\section*{Optimal friction of the path-integral Langevin equation (PILE) thermostat}

\subsection*{Premises and conventions}

\textbf{P1 (ring polymer).} The nuclei are distinguishable particles in canonical equilibrium at temperature $T$, and $\beta=1/(k_BT)$. A coordinate of mass $m$ in a potential $U(q)$ is represented by $P$ beads $q_0,\dots,q_{P-1}$, with bead indexes taken modulo $P$. The Trotter factorisation of the partition function assigns to the beads the weight $\exp(-\beta_PH_P)$, where
\begin{equation}\label{eq:HP}
H_P=\sum_{j=0}^{P-1}\left[\frac{p_j^2}{2m}+\frac12 m\omega_P^2\,(q_j-q_{j+1})^2+U(q_j)\right],
\qquad \beta_P=\frac{\beta}{P},\qquad \omega_P=\frac{1}{\beta_P\hbar}.
\end{equation}
The momenta $p_j$ are sampling variables that carry the physical mass $m$, and all times below refer to the sampling dynamics. All frequencies are angular frequencies. The springs do not couple different Cartesian coordinates, so one coordinate suffices to treat the free ring polymer, $U=0$.

\textbf{P2 (thermostat).} Each normal mode $k$ of the free ring polymer is subject to a friction force, equal to $-\gamma_k$ times its momentum, and to a Gaussian white noise. The noises derive from independent Wiener processes with $\langle dW_k\,dW_l\rangle=\delta_{kl}\,dt$.

\textbf{P3 (correlation time).} For an observable $B$ in the stationary state, with $\delta B=B-\langle B\rangle$, the normalised autocorrelation function and the integrated correlation time are
\begin{equation}\label{eq:deftau}
C_B(t)=\frac{\langle\delta B(t)\,\delta B(0)\rangle}{\langle\delta B^2\rangle},
\qquad \tau_B=\int_0^\infty C_B(t)\,dt .
\end{equation}
The integral is one-sided, so $C_B=e^{-t/\tau}$ gives $\tau_B=\tau$.

\textbf{P4 (criterion).} The PILE friction of an internal mode is the value that minimises the correlation time of the total energy of that mode, for the free ring polymer in continuous time.

\subsection*{(a) Reduction to independent oscillators}

The spring term of \eqref{eq:HP} is a quadratic form,
\begin{equation}
\sum_j (q_j-q_{j+1})^2=\sum_j q_j\,(Lq)_j,\qquad (Lq)_j=2q_j-q_{j+1}-q_{j-1}.
\end{equation}
Inserting $q_j=e^{2\pi ijk/P}$, $k=0,\dots,P-1$, shows that this vector is an eigenvector of $L$ with eigenvalue
\begin{equation}
2-2\cos\frac{2\pi k}{P}=4\sin^2\frac{\pi k}{P}.
\end{equation}
The matrix $L$ is real and symmetric, and the indexes $k$ and $P-k$ share an eigenvalue. The normalised real and imaginary parts of these vectors therefore supply a real orthonormal basis. Let $Q_k$ and $\Pi_k$ be the components of the bead positions and momenta in this basis. An orthogonal transformation preserves $\sum_jp_j^2$ and the phase-space volume, so
\begin{equation}\label{eq:modes}
H_P=\sum_{k=0}^{P-1}\left[\frac{\Pi_k^2}{2m}+\frac12m\omega_k^2Q_k^2\right]+\sum_jU(q_j),
\qquad \omega_k=2\omega_P\sin\frac{\pi k}{P}.
\end{equation}
The mode $k=0$ is proportional to the mean bead position. It is called the centroid and has $\omega_0=0$. The modes $k=1,\dots,P-1$ are the internal modes and have $\omega_k>0$.

With P2 the equations of motion are
\begin{equation}\label{eq:pile}
dQ_k=\frac{\Pi_k}{m}\,dt,\qquad
d\Pi_k=\left(-m\omega_k^2Q_k+F_k-\gamma_k\Pi_k\right)dt+\sqrt{\frac{2m\gamma_k}{\beta_P}}\;dW_k ,
\end{equation}
where $F_k=-\partial\sum_jU(q_j)/\partial Q_k$. Part (c) verifies that this noise amplitude yields the weight required by P1. For $U=0$ the forces $F_k$ vanish, and each internal mode is an independent Langevin oscillator.

\subsection*{(b) Correlation time and statistical error}

Let $\bar B=t_r^{-1}\int_0^{t_r}B(t)\,dt$ be the average over a stationary run of length $t_r$. Its variance is a double integral of the autocovariance, which depends on the time difference alone. Integrating over the mean of the two times gives
\begin{equation}
\operatorname{Var}\bar B=\frac{\langle\delta B^2\rangle}{t_r^2}\int_0^{t_r}\!\!\int_0^{t_r}C_B(|t-t'|)\,dt\,dt'
=\frac{2\langle\delta B^2\rangle}{t_r}\int_0^{t_r}\left(1-\frac{t}{t_r}\right)C_B(t)\,dt .
\end{equation}
If $C_B$ is absolutely integrable, the last integral tends to $\tau_B$ by dominated convergence. For long runs, therefore,
\begin{equation}\label{eq:var}
\operatorname{Var}\bar B\simeq\frac{2\tau_B}{t_r}\,\langle\delta B^2\rangle .
\end{equation}
The factor $\langle\delta B^2\rangle$ is fixed by the equilibrium distribution. Minimising $\tau_B$ thus minimises the statistical error of $\bar B$ at a given long run length.

\subsection*{(c) Stationary state of one Langevin oscillator}

Consider one mode with frequency $\Omega>0$, friction $\gamma>0$ and no further force, and drop the index $k$. In the dimensionless variables
\begin{equation}
x=\sqrt{\beta_Pm}\;\Omega\,Q,\qquad y=\sqrt{\beta_P/m}\;\Pi ,
\end{equation}
the potential energy $V=m\Omega^2Q^2/2$ and the total energy $H=V+\Pi^2/(2m)$ of the mode are
\begin{equation}\label{eq:VH}
\beta_PV=\frac{x^2}{2},\qquad \beta_PH=\frac{x^2+y^2}{2}.
\end{equation}
For the column vector $z=(x,y)^{\mathsf T}$, equation \eqref{eq:pile} becomes
\begin{equation}\label{eq:ou}
dz=-Az\,dt+b\,dW,\qquad
A=\begin{pmatrix}0&-\Omega\\ \Omega&\gamma\end{pmatrix},\qquad
b=\begin{pmatrix}0\\ \sqrt{2\gamma}\end{pmatrix}.
\end{equation}
By inspection $A+A^{\mathsf T}=bb^{\mathsf T}$. The eigenvalues of $A$ are
\begin{equation}\label{eq:lambda}
\lambda_\pm=\frac{\gamma}{2}\pm\sqrt{\frac{\gamma^2}{4}-\Omega^2}.
\end{equation}
Both have positive real parts, since the square root is either imaginary or smaller than $\gamma/2$. The matrix $G(t)=e^{-At}$ consequently decays exponentially as $t\to\infty$.

Multiplying \eqref{eq:ou} by the integrating factor $e^{At}$ and integrating gives
\begin{equation}\label{eq:sol}
z(t)=G(t)\,z(0)+\int_0^tG(t-s)\,b\,dW(s).
\end{equation}
The second term is Gaussian, has zero mean and is independent of $z(0)$. By the It\^o isometry its covariance matrix is
\begin{equation}
\int_0^tG\,bb^{\mathsf T}G^{\mathsf T}ds=\int_0^tG\,(A+A^{\mathsf T})\,G^{\mathsf T}ds
=-\int_0^t\frac{d}{ds}\left(GG^{\mathsf T}\right)ds=\mathbb{1}-G(t)G(t)^{\mathsf T}.
\end{equation}
As $t\to\infty$ the initial condition is forgotten, and $z$ becomes Gaussian with zero mean and unit covariance matrix. By \eqref{eq:VH} this distribution is proportional to $e^{-\beta_PH}$, as P1 requires, for every $\gamma>0$.

Now draw $z(0)$ from this stationary distribution. Multiplying \eqref{eq:sol} by $z(0)^{\mathsf T}$ and averaging removes the noise term and leaves
\begin{equation}\label{eq:corr}
\langle z_i(t)\,z_j(0)\rangle=G_{ij}(t),\qquad t\ge0,\quad i,j\in\{1,2\}.
\end{equation}

\subsection*{(d) Energy autocorrelation functions}

The vectors $z(t)$ and $z(0)$ are jointly Gaussian with zero mean, because \eqref{eq:sol} is linear in Gaussian variables. Isserlis' (Wick's) theorem then expresses a fourth moment as the sum over the three pairings:
\begin{equation}
\langle z_i(t)^2z_j(0)^2\rangle=\langle z_i^2\rangle\langle z_j^2\rangle+2\,\langle z_i(t)z_j(0)\rangle^2 .
\end{equation}
The first term is the product of the means, so by \eqref{eq:corr} the covariance of $z_i(t)^2$ and $z_j(0)^2$ is $2G_{ij}(t)^2$. Each of the two energies in a covariance brings a factor $1/2$ from \eqref{eq:VH}, and hence
\begin{equation}
\beta_P^2\langle\delta V(t)\,\delta V(0)\rangle=\frac12G_{11}^2,\qquad
\beta_P^2\langle\delta H(t)\,\delta H(0)\rangle=\frac12\sum_{i,j}G_{ij}^2 .
\end{equation}
At $t=0$, where $G=\mathbb{1}$, these expressions equal $1/2$ and $1$. Division by these variances gives
\begin{equation}\label{eq:CVH}
C_V(t)=G_{11}(t)^2,\qquad C_H(t)=\frac12\sum_{i,j}G_{ij}(t)^2=\frac12\operatorname{tr}\left(GG^{\mathsf T}\right).
\end{equation}
Both functions are non-negative and decay exponentially, so the condition of \eqref{eq:var} is met.

\subsection*{(e) The integrated correlation times}

The integrals of $G_{ij}^2$ follow from the equation $\dot G=-AG$ without solving it. Each column $(u,v)^{\mathsf T}$ of $G$ obeys
\begin{equation}
\dot u=\Omega v,\qquad \dot v=-\Omega u-\gamma v ,
\end{equation}
with initial values $(u_0,v_0)=(1,0)$ for the first column and $(0,1)$ for the second. The product rule gives
\begin{equation}
\frac{d}{dt}u^2=2\Omega\,uv,\qquad
\frac{d}{dt}(u^2+v^2)=-2\gamma v^2,\qquad
\frac{d}{dt}(uv)=\Omega(v^2-u^2)-\gamma\,uv .
\end{equation}
Denote the integrals of $u^2$, $uv$ and $v^2$ from $0$ to $\infty$ by $J_{uu}$, $J_{uv}$ and $J_{vv}$. Since $u$ and $v$ vanish at infinity, integration of the three identities yields
\begin{equation}
-u_0^2=2\Omega J_{uv},\qquad u_0^2+v_0^2=2\gamma J_{vv},\qquad
-u_0v_0=\Omega(J_{vv}-J_{uu})-\gamma J_{uv}.
\end{equation}
For both columns $u_0v_0=0$ and $u_0^2+v_0^2=1$, so
\begin{equation}
J_{uv}=-\frac{u_0^2}{2\Omega},\qquad J_{vv}=\frac{1}{2\gamma},\qquad
J_{uu}=J_{vv}-\frac{\gamma}{\Omega}J_{uv}=\frac{1}{2\gamma}+\frac{\gamma\,u_0^2}{2\Omega^2}.
\end{equation}
Setting $u_0=1$ for the first column and $u_0=0$ for the second gives
\begin{equation}
\int_0^\infty G_{11}^2\,dt=\frac{1}{2\gamma}+\frac{\gamma}{2\Omega^2},\qquad
\int_0^\infty G_{21}^2\,dt=\int_0^\infty G_{12}^2\,dt=\int_0^\infty G_{22}^2\,dt=\frac{1}{2\gamma}.
\end{equation}
By \eqref{eq:deftau} and \eqref{eq:CVH}, $\tau_V$ is the first of these integrals and $\tau_H$ is half the sum of all four:
\begin{equation}\label{eq:taus}
\boxed{\;\tau_V=\frac{1}{2\gamma}+\frac{\gamma}{2\Omega^2},\qquad
\tau_H=\frac{1}{\gamma}+\frac{\gamma}{4\Omega^2}\;}
\end{equation}
No step depended on the sign of $\gamma^2/4-\Omega^2$. The result therefore holds for underdamped, critically damped and overdamped motion, and it contains neither the mass nor, at fixed $\Omega$, the temperature.

\subsection*{(f) Minimisation and the PILE friction}

Define for $r>0$
\begin{equation}\label{eq:f}
f(r)=\frac12\left(r+\frac1r\right)=1+\frac{(r-1)^2}{2r}.
\end{equation}
The second form shows that $f\ge1$, with equality at $r=1$ and nowhere else. The derivative $f'=(1-r^{-2})/2$ shows that $f$ decreases for $r<1$ and increases for $r>1$. In terms of $f$, equation \eqref{eq:taus} reads
\begin{equation}\label{eq:tauf}
\tau_V=\frac1\Omega\,f\!\left(\frac{\gamma}{\Omega}\right),\qquad
\tau_H=\frac1\Omega\,f\!\left(\frac{\gamma}{2\Omega}\right).
\end{equation}
Each time thus has a single minimum:
\begin{equation}\label{eq:min}
\tau_V^{\min}=\frac1\Omega\ \text{ at }\ \gamma=\Omega,\qquad
\tau_H^{\min}=\frac1\Omega\ \text{ at }\ \gamma=2\Omega .
\end{equation}
Because $f(r)=f(1/r)$, a friction that is too large by some factor costs as much as one that is too small by the same factor. In particular $f(2)=f(1/2)=5/4$, so at the optimum of either energy the correlation time of the other is $5/(4\Omega)$.

How much does a friction away from the optimum cost? The figure shows $\Omega\tau_H$ and $\Omega\tau_V$ from \eqref{eq:tauf} against $\gamma/\Omega$ on logarithmic axes, where the two curves have the same symmetric shape and reach the value $1$ at $\gamma=2\Omega$ and $\gamma=\Omega$, respectively. Both minima are broad, but far from them the times grow as $1/\gamma$ at weak friction and in proportion to $\gamma$ at strong friction.

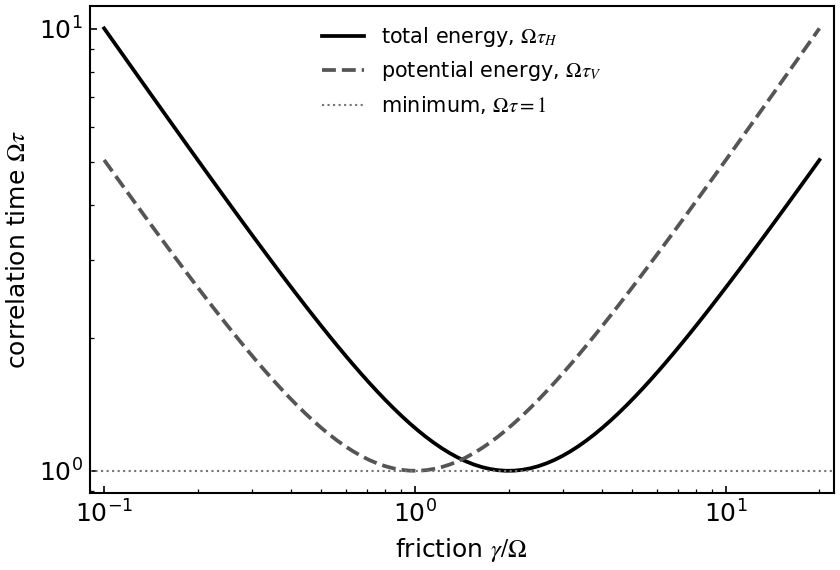

By \eqref{eq:lambda}, $\gamma=2\Omega$ is the point of critical damping, and this permits a direct check. There $(A-\Omega\mathbb{1})^2=0$, the exponential series of $A-\Omega\mathbb{1}$ terminates, and
\begin{equation}
G(t)=e^{-\Omega t}\begin{pmatrix}1+\Omega t&\Omega t\\ -\Omega t&1-\Omega t\end{pmatrix},\qquad
C_H(t)=e^{-2\Omega t}\left(1+2\Omega^2t^2\right).
\end{equation}
The two terms of $C_H$ each integrate to $1/(2\Omega)$, and their sum agrees with \eqref{eq:min}.

An internal mode of the free ring polymer has $\Omega=\omega_k$. Criterion P4 therefore gives
\begin{equation}\label{eq:gammak}
\boxed{\;\gamma_k=2\omega_k=\frac{4P}{\beta\hbar}\sin\frac{\pi k}{P},\qquad k=1,\dots,P-1\;}
\end{equation}
with $\tau_H=1/\omega_k$ for mode $k$. These frictions are fixed by $T$ and $P$ and are the same for nuclei of all masses.

\subsection*{(g) The thermostat half step}

The equations \eqref{eq:pile} are the sum of a Hamiltonian part and a thermostat part. The latter leaves the positions fixed and acts on each momentum as
\begin{equation}
d\Pi_k=-\gamma_k\Pi_k\,dt+\sqrt{2m\gamma_k/\beta_P}\;dW_k .
\end{equation}
With the integrating factor $e^{\gamma_kt}$, its solution over an interval $h$ is
\begin{equation}
\Pi_k(h)=e^{-\gamma_kh}\,\Pi_k(0)+\sqrt{\frac{2m\gamma_k}{\beta_P}}\int_0^he^{-\gamma_k(h-s)}\,dW_k(s).
\end{equation}
The second term is Gaussian with zero mean and variance
\begin{equation}
\frac{2m\gamma_k}{\beta_P}\int_0^he^{-2\gamma_k(h-s)}\,ds=\frac{m}{\beta_P}\left(1-e^{-2\gamma_kh}\right).
\end{equation}

One time step $\Delta t$ is defined as the following symmetric sequence: thermostat for $\Delta t/2$; momentum change $F_k\,\Delta t/2$; harmonic motion of the free ring polymer for $\Delta t$; momentum change $F_k\,\Delta t/2$ at the new positions; thermostat for $\Delta t/2$. Each thermostat stage thus has $h=\Delta t/2$ and takes the form
\begin{equation}\label{eq:half}
\boxed{\;\Pi_k\leftarrow c_1\Pi_k+\sqrt{\frac{m}{\beta_P}}\;c_2\,\xi_k,\qquad
c_1=e^{-\gamma_k\Delta t/2},\qquad c_2=\sqrt{1-c_1^2}\;}
\end{equation}
Here $\xi_k$ is a standard normal number, drawn anew for every mode and every half step. The coefficients depend on $k$, and with \eqref{eq:gammak} the first is $c_1=e^{-\omega_k\Delta t}$.

If $\Pi_k$ is Gaussian with zero mean and variance $m/\beta_P$ before the update, it is Gaussian with zero mean and variance $(c_1^2+c_2^2)\,m/\beta_P=m/\beta_P$ after it. The half step therefore preserves $e^{-\beta_PH_P}$ for any $\Delta t$, any $\gamma_k\ge0$ and any $U$. The continuous Hamiltonian flow preserves the same weight, by energy conservation and Liouville's theorem. The generator of \eqref{eq:pile} is the sum of the generators of the two parts, so $e^{-\beta_PH_P}$ is stationary under the continuous dynamics for any choice of the frictions.

\subsection*{(h) The optimum at a finite time step}

Take $U=0$ and one internal mode, and put $\theta=\omega_k\Delta t$ with $0<\theta<\pi/2$. Leave $\gamma>0$ free, and write $a=c_1^2=e^{-\gamma\Delta t}$. In the variables $z$, the harmonic motion is a rotation $R$, and a thermostat half step is multiplication by a diagonal matrix $D$ followed by the addition of noise. One full step is $z_{n+1}=Mz_n+\eta_n$, where $\eta_n$ is Gaussian noise of zero mean, independent of $z_n$, and
\begin{equation}
M=DRD,\qquad D=\begin{pmatrix}1&0\\0&c_1\end{pmatrix},\qquad
R=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}.
\end{equation}
Every stage preserves the Gaussian distribution of unit covariance. The argument of parts (c) and (d) then applies with $M^n$ in place of $G(t)$, and gives $C_H(n)=\frac12\operatorname{tr}[M^n(M^n)^{\mathsf T}]$.

The variance of the mean of $N$ successive values of $H$ approaches $\langle\delta H^2\rangle[1+2\sum_{n\ge1}C_H(n)]/N$ for large $N$, by the discrete form of the argument in part (b). Equation \eqref{eq:var} therefore remains valid with $t_r=N\Delta t$ and the correlation time
\begin{equation}\label{eq:taud}
\tau_H^{\Delta}=\Delta t\left[\frac12+\sum_{n\ge1}C_H(n)\right]=\frac{\Delta t}{2}\left(\operatorname{tr}X-1\right),
\qquad X=\sum_{n\ge0}M^n(M^n)^{\mathsf T}.
\end{equation}
We have $0<\det M=a<1$ and $|\operatorname{tr}M|=(1+a)\cos\theta<1+\det M$. By the Schur--Cohn criterion both eigenvalues of $M$ lie inside the unit circle, and the series converges.

Separating the term $n=0$ gives $X=\mathbb{1}+MXM^{\mathsf T}$. For the symmetric matrix $Y=DXD$, with $Y_{11}=X_{11}$, $Y_{12}=c_1X_{12}$ and $Y_{22}=aX_{22}$, this is $X=\mathbb{1}+DRYR^{\mathsf T}D$. Its three independent components are
\begin{align}
1&=(Y_{11}-Y_{22})\sin^2\theta-2Y_{12}\sin\theta\cos\theta,\label{eq:Y1}\\
Y_{12}/a&=-(Y_{11}-Y_{22})\sin\theta\cos\theta+Y_{12}(\cos^2\theta-\sin^2\theta),\label{eq:Y2}\\
Y_{22}/a&=1+a\left[Y_{11}\sin^2\theta-2Y_{12}\sin\theta\cos\theta+Y_{22}\cos^2\theta\right].\label{eq:Y3}
\end{align}
By \eqref{eq:Y1} the bracket in \eqref{eq:Y3} equals $1+Y_{22}$, whence $Y_{22}=a/(1-a)$. Eliminating $Y_{11}-Y_{22}$ between \eqref{eq:Y1} and \eqref{eq:Y2} gives $Y_{12}/a=-\cot\theta-Y_{12}$, whence $Y_{12}=-a\cot\theta/(1+a)$. Substituting both into \eqref{eq:Y1} gives
\begin{equation}
X_{11}=\frac{1}{1-a}+\frac{1-a}{1+a}\cot^2\theta,\qquad X_{22}=\frac{1}{1-a}.
\end{equation}
Since $(1-a)/(1+a)=\tanh(\gamma\Delta t/2)$, equation \eqref{eq:taud} becomes
\begin{equation}\label{eq:taudres}
\tau_H^{\Delta}=\frac{\Delta t}{2}\left[\coth\frac{\gamma\Delta t}{2}+\cot^2\theta\,\tanh\frac{\gamma\Delta t}{2}\right]
=\Delta t\,\cot\theta\;f\!\left(\frac{\tanh(\gamma\Delta t/2)}{\tan\theta}\right).
\end{equation}
As $\Delta t\to0$ the two terms tend to $1/\gamma$ and $\gamma/(4\omega_k^2)$, which reproduces \eqref{eq:taus}.

For $\theta<\pi/4$ the argument of $f$ can reach $1$. The minimum is then $\Delta t\cot\theta$, attained at $\tanh(\gamma\Delta t/2)=\tan\theta$. The PILE friction has $\gamma\Delta t/2=\theta$, so its correlation time exceeds this minimum by the factor
\begin{equation}\label{eq:sigma}
\sigma(\theta)=f\!\left(\frac{\tanh\theta}{\tan\theta}\right)=1+\frac29\theta^4+O(\theta^6).
\end{equation}
The expansion follows from $\tanh\theta/\tan\theta=1-2\theta^2/3+O(\theta^4)$ and the second form of \eqref{eq:f}. The ratio $\tanh\theta/\tan\theta$ falls steadily from $1$, because $\tanh\theta/\theta$ decreases and $\tan\theta/\theta$ increases. Among the internal modes, $\sigma$ is therefore largest for the one of highest frequency.

\subsection*{(i) A harmonic potential, and the centroid}

Return to continuous time and let $U(q)=m\omega_v^2q^2/2$ with $\omega_v>0$. Orthogonality gives $\sum_jq_j^2=\sum_kQ_k^2$, so the modes of \eqref{eq:modes} remain independent oscillators, now with frequencies
\begin{equation}\label{eq:Omk}
\Omega_k=\sqrt{\omega_k^2+\omega_v^2}.
\end{equation}
The energy of a mode now includes its share of $U$. Inserting $\Omega=\Omega_k$ and the PILE friction $\gamma=2\omega_k$ into \eqref{eq:taus} and \eqref{eq:tauf} gives, for $k\ge1$,
\begin{equation}\label{eq:rho}
\tau_{H,k}=\frac{1}{2\omega_k}+\frac{\omega_k}{2\Omega_k^2},\qquad
\rho_k\equiv\frac{\tau_{H,k}}{1/\Omega_k}=f\!\left(\frac{\omega_k}{\Omega_k}\right).
\end{equation}
Since $\Omega_k>\omega_k$, the time $\tau_{H,k}$ is shorter than the value $1/\omega_k$ of the free ring polymer. It is longer by the factor $\rho_k$ than the minimum $1/\Omega_k$, which the friction $2\Omega_k$ would attain. The ratio $\omega_k/\Omega_k$ increases towards $1$ with $\omega_k$. Thus $\rho_k$ is largest for $k=1$ and $k=P-1$, and it tends to $1$ as $\omega_k/\omega_v\to\infty$.

Extending the rule $\gamma_k=2\omega_k$ to the centroid would give $\gamma_0=0$. The centroid energy would then be conserved and its correlation function would not decay, so the centroid requires a separate friction. In the harmonic potential $\Omega_0=\omega_v$, and \eqref{eq:min} gives
\begin{equation}\label{eq:centroid}
\gamma_0=2\omega_v,\qquad \tau_{H,0}=1/\omega_v .
\end{equation}

\subsection*{(j) Numerical illustration: diamond at 100 K}

Model one optical vibration of diamond as a single harmonic coordinate. Its wavenumber is the transverse optical value $\tilde\nu=$ 1332 cm$^{-1}$ (compiled value, arXiv:cond-mat/0412643, temperature not stated), which the model takes to apply at $T=$ 100 K. Assume $P=$ 64 beads and a time step $\Delta t=$ 0.25 fs. The results below belong to this model, and the mass enters none of them.

The vibrational frequency is $\omega_v=2\pi c\tilde\nu=$ 250.9 ps$^{-1}$, with $c$ the speed of light, so that $\beta\hbar\omega_v=$ 19.2. The spring frequency in \eqref{eq:HP} is $\omega_P=Pk_BT/\hbar=$ 837.9 ps$^{-1}$.

For the lowest internal mode, \eqref{eq:modes} gives $\omega_1=$ 82.2 ps$^{-1}$, and \eqref{eq:gammak} gives $\gamma_1=$ 164.5 ps$^{-1}$. The half-step coefficients \eqref{eq:half} are $c_1=$ 0.9797 and $c_2=$ 0.2007. In the free ring polymer this mode has $\tau_H=1/\omega_1=$ 12.2 fs. The potential raises its frequency to $\Omega_1=$ 264.0 ps$^{-1}$ by \eqref{eq:Omk}, and \eqref{eq:rho} then gives $\tau_{H,1}=$ 6.67 fs, against the minimum $1/\Omega_1=$ 3.79 fs.

The table applies the same steps to further modes, up to the highest, $k=P/2$. The centroid row uses \eqref{eq:centroid}, and the correlation times are those of continuous time.

\begin{center}
\begin{tabular}{rrrrrrrr}
\hline
$k$ & $\omega_k$ (ps$^{-1}$) & $\gamma_k$ (ps$^{-1}$) & $c_1$ & $c_2$ & $\Omega_k$ (ps$^{-1}$) & $\tau_{H,k}$ (fs) & $\rho_k$\\
\hline
0 & 0 & 501.8 & 0.9392 & 0.3434 & 250.9 & 3.99 & 1\\
1 & 82.2 & 164.5 & 0.9797 & 0.2007 & 264.0 & 6.67 & 1.7612\\
2 & 164.3 & 328.5 & 0.9598 & 0.2808 & 299.9 & 3.96 & 1.1867\\
8 & 641.3 & 1282.6 & 0.8519 & 0.5238 & 688.6 & 1.46 & 1.0025\\
32 & 1675.8 & 3351.6 & 0.6577 & 0.7532 & 1694.5 & 0.590 & 1.0001\\
\hline
\end{tabular}
\end{center}

The highest mode has $\theta=\omega_{32}\Delta t=$ 0.419, which is below $\pi/4$, so \eqref{eq:sigma} applies to all internal modes of the free ring polymer. At this time step their correlation times exceed the finite-step minima by a factor of at most $\sigma=$ 1.0069.

With the harmonic potential included, in continuous time, the frictions $\gamma_k=2\omega_k$ keep the energy correlation time of every internal mode within a factor $\rho_1=$ 1.76 of its minimum. By \eqref{eq:var}, the standard error of the mean energy of any internal mode in a long run is then at most $\sqrt{\rho_1}=$ 1.33 times the smallest value that any constant friction could give.